Buoyancy in the similarity flow of hydrogen over a hot SiC disc

Problem

A SiC disc at 1600 °C (Tₛ = 1873 K) occupies the plane z = 0 and turns about the z axis at angular speed Ω. A parallel showerhead at z = H = 20 mm feeds hydrogen at T₁ = 300 K towards the disc, with uniform speed U = 2 mm/s and no radial or azimuthal velocity. Both planes are infinite, and the disc is an impermeable no-slip wall. The gravitational acceleration is −g e_z, with g = 9.81 m/s² when the disc faces up; a negative g describes a disc facing down.

Treat hydrogen as a non-reacting, transparent ideal gas of molecular mass m = 2.016 amu in steady flow at low Mach number. The density is ρ = p₀m/(k_B T) with fixed p₀ = 100 kPa, and the pressure departure p from p₀ enters the momentum balance alone. Omit viscous heating. Assume a constant specific heat c_p, zero bulk viscosity, and a viscosity μ and thermal conductivity λ both proportional to T. The subscript 1 marks values at T₁, and μ₁ = 9 × 10⁻⁶ Pa s is assumed. The numerical results belong to this model gas.

(a) Derive the similarity equations and show that the velocity and temperature do not depend on g.

(b) For Ω = 0 and in the limit of small Reynolds number, find the radial velocity and its maximum at the radius R = 100 mm.

(c) For this flow, find the pressure difference that gravity produces across the gap. Compare it with the pressure drop from the axis to R.

(d) Show how buoyancy can enter the flow. As an example, let the disc of (b) have the same temperature at R, but let that temperature fall outward by 1 K/mm. Find the change of the shear stress on the disc at R in the thin-gap approximation.

Solution

(a) Seek radial, azimuthal and axial velocities and a temperature of the form

u = rV(z), v = rW(z), w = w(z), T = T(z).

Then ρ, μ and λ depend on z alone. With a prime for d/dz, continuity and the energy balance read

(ρw)′ + 2ρV = 0,  (1)

ρc_p wT′ = (λT′)′.  (2)

The radial and azimuthal viscous normal stresses are equal and independent of r. The shear stresses on a horizontal plane are μrV′ and μrW′, and the axial viscous normal stress is (4/3)μ(w′ − V). The three momentum balances become

ρ(V² − W² + wV′) = −(1/r)∂p/∂r + (μV′)′,  (3)

ρ(2VW + wW′) = (μW′)′,  (4)

∂p/∂z = −ρg − ρww′ + (4/3)[μ(w′ − V)]′ + 2μV′.  (5)

By (3), Λ = (1/r)∂p/∂r is independent of r. By (5), ∂p/∂z is independent of r, so ∂²p/∂r∂z = 0 and Λ is independent of z as well. Thus Λ is a constant.

Equations (1)–(4) form a seventh-order system with one unknown constant, Λ. The eight boundary conditions are

z = 0: w = 0, V = 0, W = Ω, T = Tₛ;

z = H: w = −U, V = 0, W = 0, T = T₁.

Neither these equations nor these conditions contain g. A solution V, W, w, T, Λ for one value of g is therefore a solution for every value. Equation (5) then fixes the pressure, up to a constant:

p = Λr²/2 + P(z) + gM(z), with M(z) = ∫ρ dz from z to H.  (6)

Here P(z) is the axial pressure profile at g = 0, and M is the mass of gas per unit area between z and the showerhead. Since M′ = −ρ, the force −∂(gM)/∂z = ρg cancels the body force −ρg at each height. This proof places no restriction on the Reynolds number or on Tₛ/T₁.

(b) Put θ = T/T₁ and τ = Tₛ/T₁ = 6.244. Introduce σ = M(0) and the mass coordinate η = 1 − M/σ, which runs from 0 at the disc to 1 at the showerhead. Then d/dz = (ρ/σ)d/dη and ρ = ρ₁/θ, while ρμ and ρλ are constant.

The mass flux ρw has the scale ρ₁U. Relative to diffusion, the convective terms therefore carry the factor Re = Uσ/μ₁ in (3), and Re times the Prandtl number μc_p/λ in (2). For Re → 0 at fixed Prandtl number, and W = 0,

d²θ/dη² = 0, d²V/dη² = Λσ²θ/(ρ₁²μ₁).  (7)

The first equation gives θ = τ − (τ − 1)η. Integrating dz = σθ dη/ρ₁, with z = H at η = 1, gives

σ = 2ρ₁H/(τ + 1), z/H = [2τη − (τ − 1)η²]/(τ + 1).  (8)

The function

f(η) = η(1 − η)[2τ + 1 − (τ − 1)η]

vanishes at both walls, obeys d²f/dη² = −6θ, and has the integral (τ + 1)/4 over the gap. Hence V is a multiple of f. Integrating (1) across the gap gives 2σ∫V dη = ρ₁U, which fixes the multiple, and (7) then gives Λ:

V = (U/H)f(η), Λ = −3(τ + 1)²μ₁U/(2H³).  (9)

With the data,

ρ₁ = (1.00 × 10⁵ Pa)(3.35 × 10⁻²⁷ kg)/[(1.38 × 10⁻²³ J/K)(300 K)] = 0.0808 kg/m³,

σ = 2(0.0808 kg/m³)(0.0200 m)/7.244 = 4.46 × 10⁻⁴ kg/m²,

so that Re = 0.099 and Λ = −0.177 Pa/m².

The root of df/dη = 0 inside the gap is

η = [3τ − √(3τ² + 3τ + 3)]/[3(τ − 1)] = 0.442,

where f = 2.75 and, by (8), z = 12.4 mm. The largest radial speed at R is

u_max = (RU/H)f = (10 mm/s)(2.75) = 27.5 mm/s.

(c) By (6), gravity raises the pressure at the disc above that at the showerhead by

gσ = (9.81 m/s²)(4.46 × 10⁻⁴ kg/m²) = 0.00438 Pa.

The pressure drop that drives the radial flow is

|Λ|R²/2 = (0.177 Pa/m²)(0.100 m)²/2 = 8.85 × 10⁻⁴ Pa.

The hydrostatic difference is 4.9 times this drop, but it is the same at every radius and drives no flow. Turning the reactor upside down changes the sign of gσ and leaves u_max at 27.5 mm/s.

(d) A pressure can balance the body force if the curl of that force vanishes. Here

∇ × (−ρg e_z) = −g∇ρ × e_z,

whose azimuthal component is g ∂ρ/∂r. Buoyancy thus generates vorticity where the density varies horizontally. An edge or side wall that bends the isotherms, a non-uniform disc temperature, or a disturbance with horizontal structure breaks the premise of (a). In particular, (a) does not prove that the similarity flow is stable.

For the example, τ varies with r. The thin-gap approximation takes the local conduction profile, a hydrostatic pressure p = p_H(r) + gM, with p_H the pressure at the showerhead, and the radial balance

∂(μ ∂u/∂z)/∂z = ∂p/∂r.

With s = 1 − z/H, equation (8) gives θ² = 1 + (τ² − 1)s and M = 2ρ₁Hs/(θ + 1). At fixed z, ∂θ/∂τ = τs/θ. Since s/(θ + 1) = (1 − η)/(τ + 1),

∂M/∂τ = −2ρ₁Hτ(1 − η)²/[(τ + 1)²θ].

The radial balance becomes

∂²u/∂η² = Aθ − 12u₀(1 − η)², u₀ = 2ρ₁gH³τ(dτ/dr)/[3μ₁(τ + 1)⁴],

where A is proportional to dp_H/dr and independent of η. The no-slip conditions and the total radial mass flow, which the showerhead fixes, give

u = (rU/H)f + u₀b, b(η) = (1 − η) − (1 − η)⁴ − 6f/[5(τ + 1)].  (10)

The coefficient of f in b makes ∫b dη = 0, so the buoyant part carries no net mass: it is a recirculation. The slope db/dη is 3(τ + 3)/[5(τ + 1)] at the disc and (τ + 7)/[5(τ + 1)] at the showerhead. Both are positive, so b is positive next to the disc and negative next to the showerhead.

Here dτ/dr = −(1000 K/m)/(300 K) = −3.33 m⁻¹, and u₀ = −3.55 mm/s. The buoyant part runs inward along the disc and outward along the showerhead. At the disc df/dη = 2τ + 1, so the relative change of the shear stress at R is

δ = 3(τ + 3)Hu₀/[5(τ + 1)(2τ + 1)RU] = −2.0 %.

At R, where the disc temperature is the same as in (b), the outward fall of temperature lowers the shear stress on the upward-facing disc. This change is proportional to g dτ/dr: it reverses when the reactor is inverted, and it vanishes for a uniform disc temperature, in agreement with (a).

The plot below shows the buoyant part u₀b of (10) across the gap at R, with the disc facing up and τ = 6.244 there, for the outward fall of 1 K/mm, for half that fall, and for a uniform disc temperature. The recirculation runs inward near the disc and outward near the showerhead, and its strength is proportional to the fall. It stays far below the maximum of 27.5 mm/s found in (b), and for the uniform disc it is zero at every height.

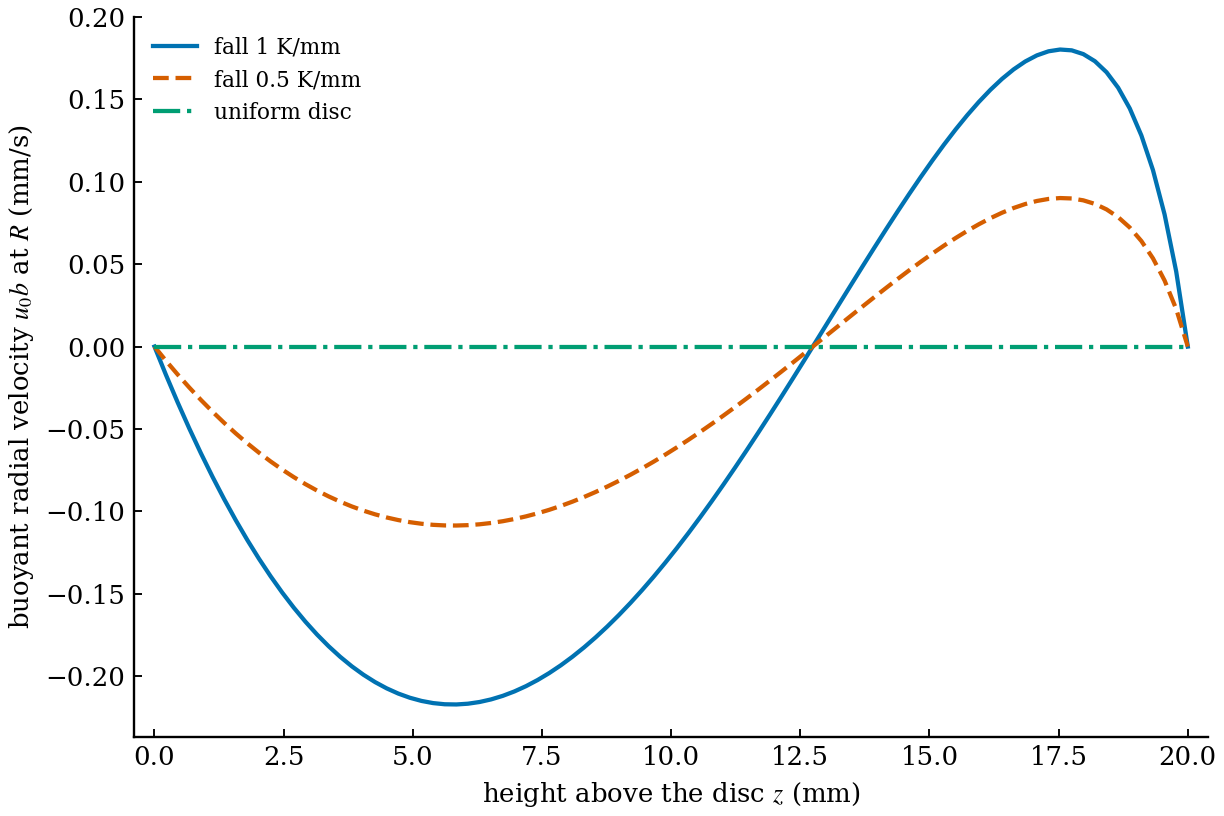

